\section*{Polaron coupling from a bulk mass and a channel mass}

\subsection*{1. Problem}

A polar oxide semiconductor is available as a bulk crystal and as a thin channel. It is a model system. The readings below were made up for this exercise and rounded as data are. The quoted errors are standard deviations, independent of each other, and include the rounding.

\begin{center}
\begin{tabular}{lll}
reading & value & error\\ \hline
bulk cyclotron mass $m_3/m_e$ & 0.405 & 0.004\\
channel cyclotron mass $m_2/m_e$ & 0.716 & 0.007\\
longitudinal optical phonon energy $\hbar\Omega$ (meV) & 40 & 0.4
\end{tabular}
\end{center}

Wanted: the coupling constant $\alpha$, the band mass $m_b$ of the rigid lattice, the dielectric parameter $\kappa$, and the polaron energies in bulk and channel.

Premises:
\begin{itemize}
\item one electron in a parabolic, isotropic band, with the same $m_b$ in bulk and channel;
\item one dispersionless phonon branch, with the same $\Omega$ in both;
\item temperature and magnetic field low enough that the readings are the zero-temperature, zero-field polaron masses;
\item motion in the channel strictly in a plane ($n=2$);
\item a phonon-mediated interaction proportional to $1/r$, of equal strength in both;
\item polaron masses equal to the trial-action estimate of Section 3.
\end{itemize}

The coupling constant is defined by
\begin{equation}
\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar\kappa}\sqrt{\frac{m_b}{2\hbar\Omega}},\qquad
\frac1\kappa=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s},
\label{alpha}
\end{equation}
with $\varepsilon_\infty$ and $\varepsilon_s$ the high-frequency and static dielectric constants.

\subsection*{2. Energy in $n$ dimensions}

Units in Sections 2--5: $\hbar=m_b=\Omega=1$. Energies are counted from the rigid-lattice band edge, without the phonon zero-point energy. The electron--phonon matrix elements obey
\begin{equation}
\sum_{\mathbf k}|V_{\mathbf k}|^2e^{i\mathbf k\cdot\mathbf r}=\frac{\alpha}{\sqrt2\,r}.
\end{equation}
Integrating out the phonons at zero temperature leaves a path weight $e^{-S}$ with
\begin{equation}
S=\int\frac{\dot{\mathbf r}^2}{2}\,dt-\frac{\alpha}{2\sqrt2}\iint\frac{e^{-|t-t'|}}{|\mathbf r_t-\mathbf r_{t'}|}\,dt\,dt'.
\end{equation}

\textbf{Trial action.} Bind the electron by a spring to a fictitious particle of mass $M$. Let $w$ be the particle's frequency with the electron held fixed, and $v$ the frequency of relative motion, so $v^2=w^2(1+M)$. Eliminating the particle gives
\begin{equation}
S_0=\int\frac{\dot{\mathbf r}^2}{2}\,dt+\frac C2\iint|\mathbf r_t-\mathbf r_{t'}|^2e^{-w|t-t'|}dt\,dt',\quad C=\frac{w(v^2-w^2)}4 .
\end{equation}
Jensen's inequality, for a total imaginary time $\beta\to\infty$, yields
\begin{equation}
E\le E_0+\lim_{\beta\to\infty}\frac1\beta\langle S-S_0\rangle_0,\qquad E_0=\frac n2(v-w).
\end{equation}

\textbf{Displacement.} Under $S_0$ each Cartesian component of $\mathbf r_\tau-\mathbf r_0$ is Gaussian. Centre-of-mass diffusion and relative vibration add up to the variance
\begin{equation}
\sigma^2(\tau)=\frac1{v^2}\left[w^2\tau+\frac{v^2-w^2}{v}\left(1-e^{-v\tau}\right)\right].
\label{sigma}
\end{equation}

\textbf{Spring term.} From (\ref{sigma}), $\int_0^\infty e^{-w\tau}\sigma^2d\tau=1/(vw)$. The spring part of $S_0$ therefore contributes $nC/(vw)=n(v^2-w^2)/(4v)$ per unit time. Subtracting it from $E_0$ leaves
\begin{equation}
\frac n2(v-w)-\frac{n(v^2-w^2)}{4v}=\frac{n(v-w)^2}{4v}.
\end{equation}

\textbf{Interaction term.} For an isotropic Gaussian in $n>1$ dimensions,
\begin{equation}
\left\langle\frac1r\right\rangle=\frac{\int_0^\infty r^{n-2}e^{-r^2/2\sigma^2}dr}{\int_0^\infty r^{n-1}e^{-r^2/2\sigma^2}dr}
=\frac{c_n}{\sigma},\qquad c_n=\frac{\Gamma(\frac{n-1}2)}{\sqrt2\,\Gamma(\frac n2)} .
\end{equation}
The double time integral supplies a factor 2 from the two time orders. Hence
\begin{equation}
E_n(\alpha;v,w)=\frac{n(v-w)^2}{4v}-\frac{\alpha c_n}{\sqrt2}\int_0^\infty\frac{e^{-\tau}}{\sigma(\tau)}d\tau .
\label{En}
\end{equation}

\textbf{Scaling.} For $n=3$, $c_3=\sqrt{2/\pi}$, and
\begin{equation}
E_3=T-\alpha A,\quad T=\frac{3(v-w)^2}{4v},\quad A=\frac1{\sqrt\pi}\int_0^\infty\frac{e^{-\tau}}{\sigma}d\tau .
\label{E3}
\end{equation}
Take $n/3$ out of (\ref{En}). What remains is (\ref{E3}) with $\alpha$ replaced by $a_n\alpha$, at every $v$ and $w$:
\begin{equation}
E_n(\alpha)=\frac n3E_3(a_n\alpha),\qquad
a_n=\frac{3\sqrt\pi\,\Gamma(\frac{n-1}2)}{2n\,\Gamma(\frac n2)} .
\label{scale}
\end{equation}
The minimising $v$ and $w$ in $n$ dimensions at $\alpha$ are thus the three-dimensional ones at $a_n\alpha$. For the channel $a_2=3\pi/4$.

\subsection*{3. Mass in $n$ dimensions}

Impose a mean displacement $\mathbf U\tau$ in imaginary time, with $U$ small. The coefficient of $U^2/2$ in the energy estimate is $m^*/m_b$.

\begin{itemize}
\item The trial system has total mass $1+M=v^2/w^2$ and contributes $U^2v^2/(2w^2)$.
\item The spring term to be subtracted grows by $CU^2\int_0^\infty\tau^2e^{-w\tau}d\tau=U^2(v^2-w^2)/(2w^2)$.
\item The difference is $U^2/2$, the bare electron.
\end{itemize}

For the interaction, shift the Gaussian by $\mathbf d=\mathbf U\tau$. The smoothed potential $F(\mathbf d)=\langle1/|\boldsymbol\xi+\mathbf d|\rangle$ obeys the heat equation $\nabla^2F=2\,\partial F/\partial(\sigma^2)$. At $d=0$ the right side is $-c_n/\sigma^3$. By isotropy
\begin{equation}
F=\frac{c_n}\sigma\left(1-\frac{d^2}{2n\sigma^2}\right)+O(d^4).
\end{equation}
Insert this in the interaction term:
\begin{equation}
\frac{m^*_n}{m_b}=1+\frac{\alpha c_n}{\sqrt2\,n}\int_0^\infty\frac{\tau^2e^{-\tau}}{\sigma^3}d\tau
=1+\frac{a_n\alpha}{3\sqrt\pi}\int_0^\infty\frac{\tau^2e^{-\tau}}{\sigma^3}d\tau .
\label{mass}
\end{equation}
The parameters $v,w$ are those at $U=0$. Their shift is of order $U^2$ and changes a stationary energy in order $U^4$. The parameters and the prefactor depend on $\alpha$ and $n$ through $a_n\alpha$ alone, so
\begin{equation}
\frac{m^*_n(\alpha)}{m_b}=\mu(a_n\alpha),\qquad \mu(\alpha)\equiv\frac{m^*_3(\alpha)}{m_b}.
\end{equation}
The energy carries the extra factor $n/3$; the mass does not.

\subsection*{4. Two limits}

\textbf{Weak coupling.} At $v=w$, $\sigma^2=\tau$, $A=1$ and $T=0$. $T$ is quadratic in $v-w$ while $A-1$ is linear, so $v-w=O(\alpha)$ at the minimum. It follows that $E_3=-\alpha+O(\alpha^2)$ and $\mu=1+\alpha/6+O(\alpha^2)$. The scaling then gives
\begin{equation}
E_2=-\frac\pi2\alpha+O(\alpha^2),\qquad \frac{m^*_2}{m_b}=1+\frac\pi8\alpha+O(\alpha^2).
\end{equation}

\textbf{Strong coupling.} Hold $w$ fixed and let $v\to\infty$; then $\sigma^2\to1/v$ at fixed $\tau>0$. To leading order $E_3=3v/4-\alpha\sqrt{v/\pi}$, with minimum $-\alpha^2/(3\pi)$ at $v=4\alpha^2/(9\pi)$. From (\ref{scale}),
\begin{equation}
E_2\to\frac23\left[-\frac1{3\pi}\left(\frac{3\pi}4\right)^2\alpha^2\right]=-\frac\pi8\alpha^2 .
\end{equation}
Direct minimisation of the planar form $v/2-\alpha\sqrt{\pi v}/2$ gives the same value.

\subsection*{5. Tabulating the mass function}

Stationarity of (\ref{E3}) means $\alpha\,\partial_vA=\partial_vT$ and $\alpha\,\partial_wA=\partial_wT$, with
\begin{equation}
\partial_vT=\frac{3(v^2-w^2)}{4v^2},\qquad \partial_wT=-\frac{3(v-w)}{2v}.
\end{equation}
Eliminate $\alpha$ for $v\neq w$:
\begin{equation}
\frac{\partial A}{\partial v}+\frac{v+w}{2v}\frac{\partial A}{\partial w}=0,\qquad
\alpha=\frac{\partial_vT}{\partial_vA}.
\label{curve}
\end{equation}
Choose $w$, solve the first equation for $v>w$, read $\alpha$ from the second, then evaluate $\mu$ and $\epsilon=E_3/\hbar\Omega$. This replaces a search in two variables by a root in one. The substitution $\tau=s^2$ removes the integrable singularity of $1/\sigma$ at $\tau=0$.

In the table $\alpha'$ denotes the argument of the three-dimensional functions. The upper group serves the bulk, where $\alpha'=\alpha$. The lower group serves the channel, where $\alpha'=3\pi\alpha/4$.

\begin{center}
\begin{tabular}{ccccc}
$w$ & $v$ & $\alpha'$ & $\mu(\alpha')$ & $\epsilon(\alpha')$\\ \hline
2.84 & 3.137 & 1.222 & 1.2484 & -1.2415\\
2.79 & 3.183 & 1.571 & 1.3407 & -1.6046\\
2.74 & 3.231 & 1.906 & 1.4413 & -1.9565\\ \hline
2.48 & 3.517 & 3.437 & 2.1445 & -3.6181\\
2.41 & 3.607 & 3.795 & 2.4039 & -4.0217\\
2.34 & 3.704 & 4.132 & 2.7049 & -4.4092
\end{tabular}
\end{center}

Within each group, interpolate $\ln\mu$ and $\epsilon$ by a quadratic in $\alpha'$ through the three rows.

\subsection*{6. Inversion}

\textbf{Step 1: coupling.} The unknown band mass drops out of the ratio of the readings:
\begin{equation}
\rho\equiv\frac{m_2}{m_3}=\frac{\mu(3\pi\alpha/4)}{\mu(\alpha)} .
\label{ratio}
\end{equation}
The data give $\rho=$ 1.768. The interpolated right side rises throughout the bulk group, so (\ref{ratio}) has one root there:
\begin{equation}
\alpha=1.600.
\end{equation}
The channel argument is $3\pi\alpha/4=$ 3.771. Both arguments lie inside their groups.

\textbf{Check of the interpolation.} Interpolate $w$ to each of the two arguments, solve (\ref{curve}) afresh and evaluate (\ref{mass}). The directly computed masses agree with the interpolated ones to better than 0.1 \%.

\textbf{First-order inversion.} With the weak-coupling masses of Section 4 cut after the linear term, (\ref{ratio}) becomes
\begin{equation}
\rho=\frac{1+\pi\alpha/8}{1+\alpha/6}\quad\Rightarrow\quad \alpha=\frac{\rho-1}{\pi/8-\rho/6}.
\end{equation}
The same data would give 7.83, more than twice the root of (\ref{ratio}). The higher orders of $\mu$ are needed here.

The first-order inversion replaces the mass function $\mu(\alpha')$ by the line $1+\alpha'/6$, plotted here with the six tabulated trial-action values; the vertical lines mark the bulk and channel arguments at the inferred coupling. The tabulated masses lie above the line, and the gap widens with $\alpha'$. At the channel argument the line gives 1.63, whereas the interpolated mass function gives 2.38.

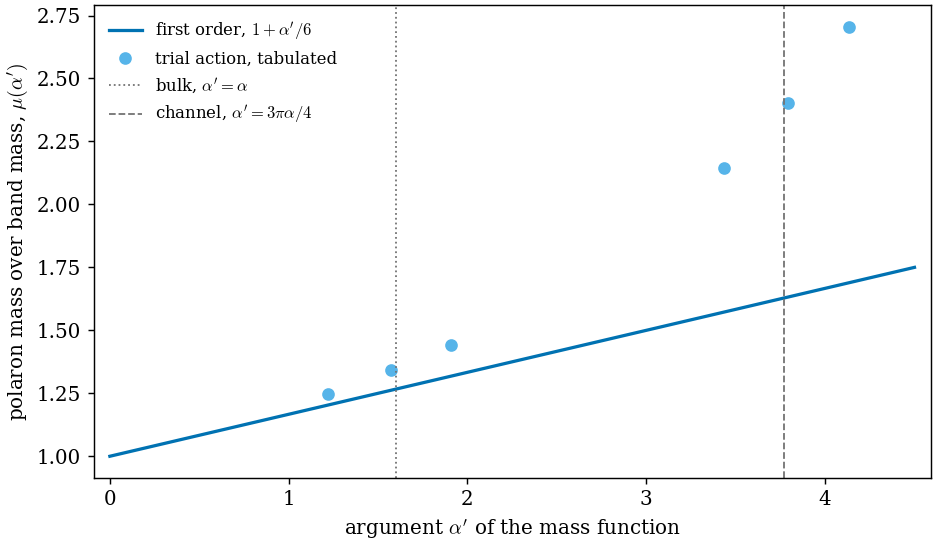

\textbf{Step 2: band mass.} At the inferred coupling $\mu(\alpha)=$ 1.349, hence
\begin{equation}
\frac{m_b}{m_e}=\frac{m_3/m_e}{\mu(\alpha)}=0.3002.
\end{equation}

\textbf{Step 3: dielectric parameter.} Return to SI units and solve (\ref{alpha}):
\begin{equation}
\kappa=\frac{e^2}{4\pi\varepsilon_0\hbar\alpha}\sqrt{\frac{m_b}{2\hbar\Omega}}=6.31.
\label{kappa}
\end{equation}

Three readings have fixed three parameters. No reading is left over to test the premises.

\subsection*{7. How the errors carry through}

Define logarithmic slopes at the inferred coupling,
\begin{equation}
S_3=\frac{d\ln\mu(\alpha)}{d\ln\alpha},\qquad
S_2=\frac{d\ln\mu(a_2\alpha)}{d\ln\alpha},\qquad D=S_2-S_3 .
\end{equation}
The quadratics give $S_3=$ 0.338, $S_2=$ 1.25 and $D=$ 0.917. Write $\delta_3,\delta_2,\delta_\Omega$ for small relative errors of $m_3,m_2,\hbar\Omega$. The logarithm of (\ref{ratio}) gives $\delta_2-\delta_3=D\,\delta\ln\alpha$, so
\begin{equation}
\delta\ln\alpha=\frac{\delta_2-\delta_3}{D}.
\label{da}
\end{equation}
From $\ln m_b=\ln m_3-\ln\mu(\alpha)$,
\begin{equation}
\delta\ln m_b=\delta_3-S_3\,\delta\ln\alpha=\frac{S_2\delta_3-S_3\delta_2}{D}.
\label{dm}
\end{equation}
From (\ref{kappa}), $\delta\ln\kappa=\tfrac12\delta\ln m_b-\delta\ln\alpha-\tfrac12\delta_\Omega$, so
\begin{equation}
\delta\ln\kappa=\frac{(1+S_2/2)\,\delta_3-(1+S_3/2)\,\delta_2}{D}-\frac{\delta_\Omega}2 .
\label{dk}
\end{equation}

\textbf{Independent errors.} Let $u_3,u_2,u_\Omega$ be the relative standard deviations: 0.988 \%, 0.978 \% and 1.00 \%. Squaring and averaging,
\begin{align}
u_\alpha^2&=\frac{u_3^2+u_2^2}{D^2},\qquad
u_b^2=\frac{S_2^2u_3^2+S_3^2u_2^2}{D^2},\\
u_\kappa^2&=\frac{(1+S_2/2)^2u_3^2+(1+S_3/2)^2u_2^2}{D^2}+\frac{u_\Omega^2}4 .
\end{align}
The relative errors are 1.52 \% for $\alpha$, 1.40 \% for $m_b$ and 2.21 \% for $\kappa$.

\textbf{Reading the coefficients.}
\begin{itemize}
\item Equal relative errors of the two masses contribute equally to $u_\alpha$.
\item In $u_b$ the bulk reading has the larger weight, since $S_2>S_3$. Its coefficient is $S_2/D=1+S_3/D$, which exceeds 1.
\item A small $D$ would magnify all three errors. The inversion works because the channel mass responds more strongly to $\alpha$ than the bulk mass does.
\end{itemize}

\textbf{Correlation.} The inferred $\alpha$ and $m_b$ share both mass readings. Their logarithms have covariance
\begin{equation}
\mathrm{cov}(\ln\alpha,\ln m_b)=-\frac{S_2u_3^2+S_3u_2^2}{D^2},
\end{equation}
that is, a correlation coefficient of -0.87. In $\ln\kappa$ the two enter with opposite signs, so the negative covariance enlarges $u_\kappa$. Treating $\alpha$ and $m_b$ as independent would give 1.74 \% for $\kappa$, which is too small.

\textbf{Common scale error.} Suppose the magnetic field calibration multiplies both masses by $1+\delta$. Put $\delta_2=\delta_3=\delta$. Then (\ref{da}) gives $\delta\ln\alpha=0$, (\ref{dm}) gives $\delta\ln m_b=\delta$, and (\ref{dk}) gives $\delta\ln\kappa=\delta/2$ for $\delta_\Omega=0$. The coupling constant is immune to this error to first order.

\subsection*{8. Polaron energies}

The energy scaling turns the inferred parameters into
\begin{equation}
E_{\rm bulk}=\hbar\Omega\,\epsilon(\alpha),\qquad
E_{\rm channel}=\frac23\hbar\Omega\,\epsilon\!\left(\frac{3\pi}4\alpha\right).
\end{equation}
Each is an upper bound on the phonon-induced shift of its band or subband edge, for given $\alpha$ and $\hbar\Omega$; the confinement energy of the channel is not included. The values are -65.4 meV in the bulk and -106.5 meV in the channel.

For the error of the channel value, $\alpha$ and $\hbar\Omega$ are independent, because $\alpha$ came from the masses alone:
\begin{equation}
(\Delta E_{\rm channel})^2=(E_{\rm channel}u_\Omega)^2+\left(\alpha\frac{\partial E_{\rm channel}}{\partial\alpha}u_\alpha\right)^2 .
\end{equation}
The slope follows from stationarity, $d\epsilon/d\alpha'=-A$, or from the quadratic. The result is an error of 2.0 meV. It covers the errors of the readings, not the distance of the variational bound from the ground-state energy.

\subsection*{9. Result}

\begin{center}
\begin{tabular}{lll}
quantity & inferred value & standard deviation\\ \hline
$\alpha$ & 1.600 & 0.024\\
$m_b/m_e$ & 0.3002 & 0.0042\\
$\kappa$ & 6.31 & 0.14\\
$E_{\rm channel}$ (meV) & -106.5 & 2.0
\end{tabular}
\end{center}

These are parameters of the model system under the premises of Section 1, which include taking the trial-action mass of Section 3 as the polaron mass. The standard deviations cover the errors of the readings, not the error of that approximation. Inserting $\alpha$ and $m_b$ in $m_b\,\mu(\alpha)$ and $m_b\,\mu(3\pi\alpha/4)$ returns the two mass readings.